# Finding a core-hole lifetime in a scattering dip

X-rays scatter elastically from a model atom with one core excitation, its parameters chosen as round numbers. The detuning $\delta$ is the photon energy minus the excitation energy. Apart from a tiny correction, the amplitude is

$$F=N+\frac{S}{\delta+i\gamma},$$

where $N$ counts the electrons that scatter as if free, $S$ is the strength of the resonance and $\gamma$ is half the core-hole width. The cross section is $r_e^2|F|^2$, with $r_e^2=0.0794$ barn. Suppose that $N$ and $\gamma$ are unknown.

**1. On which side of the resonance do the two terms oppose each other?**

Where the solid blue curve in (a) runs below the dashed one. The dashed curve adds the squares and so has no interference. On that side the black curve in (b) is positive; since its sign is reversed, the resonant term itself is negative there and works against $N$.

**2. How many electrons does the constant term contain?**

Follow the dotted line from the dip down into (b). At the dip the real parts cancel almost completely, so the height at which the black curve meets the line is $N$. In a real atom, other excitations would alter this constant, and the reading would give an effective number.

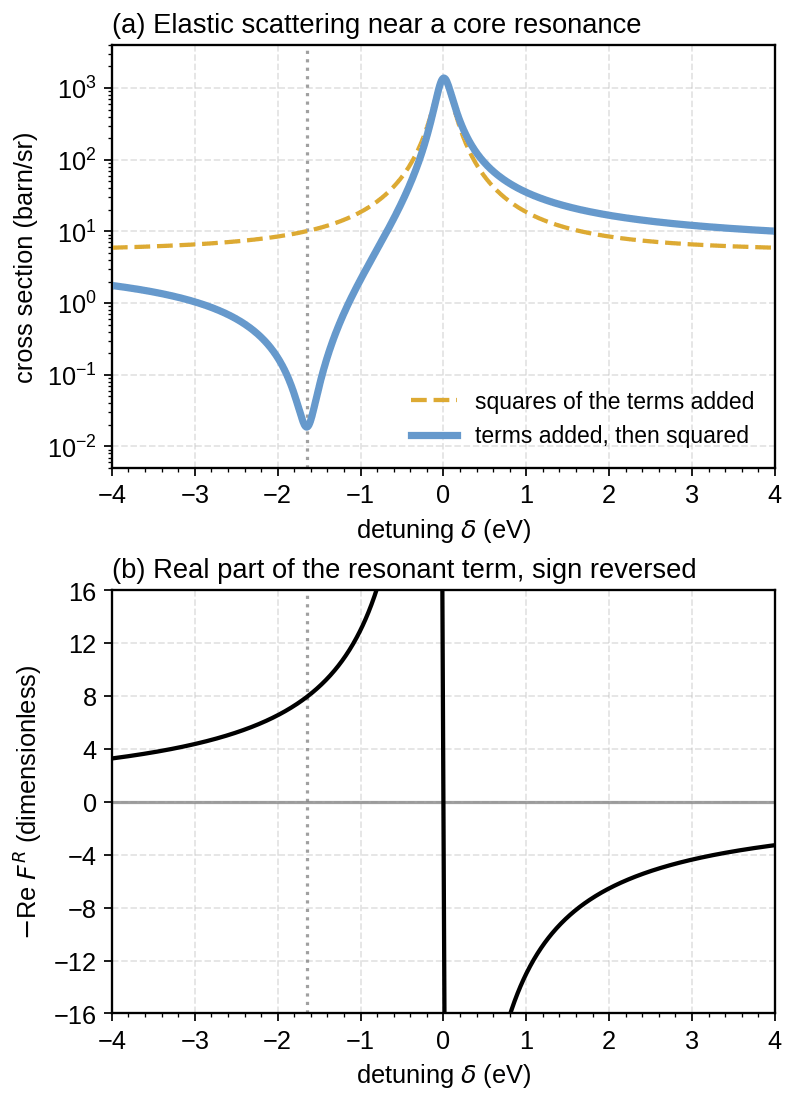

**3. Why does the dip have a floor, and what does its height reveal?**

The real parts can cancel, but the imaginary part, which comes from the decay of the core hole, has nothing to cancel it. With the dip at $\delta_0\approx-S/N$, the amplitude becomes

$$F\approx N\,\frac{\delta-\delta_0+i\gamma}{\delta+i\gamma}.$$

At the dip, $|F|\approx N\gamma/|\delta_0|$. The floor lies near 0.02 barn/sr, so $|F|\approx\sqrt{0.02/0.0794}\approx0.50$. Hence

$$\gamma\approx\frac{0.50\times1.65\ \text{eV}}{N}.$$

Your $N$ from question 2 should give about 0.10 eV, a full width of 0.2 eV. The lifetime, $\hbar/2\gamma$, is then about 3 fs.

**4. Your detector has no absolute calibration. Can you still find the width?**

Yes, from the ratio of floor to peak. At the peak, $|F|\approx N|\delta_0|/\gamma$, so both $N$ and the intensity scale drop out:

$$\frac{\sigma_\text{dip}}{\sigma_\text{peak}}\approx\left(\frac{\gamma}{\delta_0}\right)^4.$$

With a peak near 1400 barn/sr,

$$\gamma\approx1.65\ \text{eV}\times\left(\frac{0.02}{1400}\right)^{1/4}\approx0.10\ \text{eV}.$$

The fourth root is forgiving: a floor misread by 20% changes the width by only about 5%. Instrumental blur, absent here, would raise the floor and lower the peak. Both errors push the same way, so an uncorrected measurement would make the core hole seem shorter-lived than it is.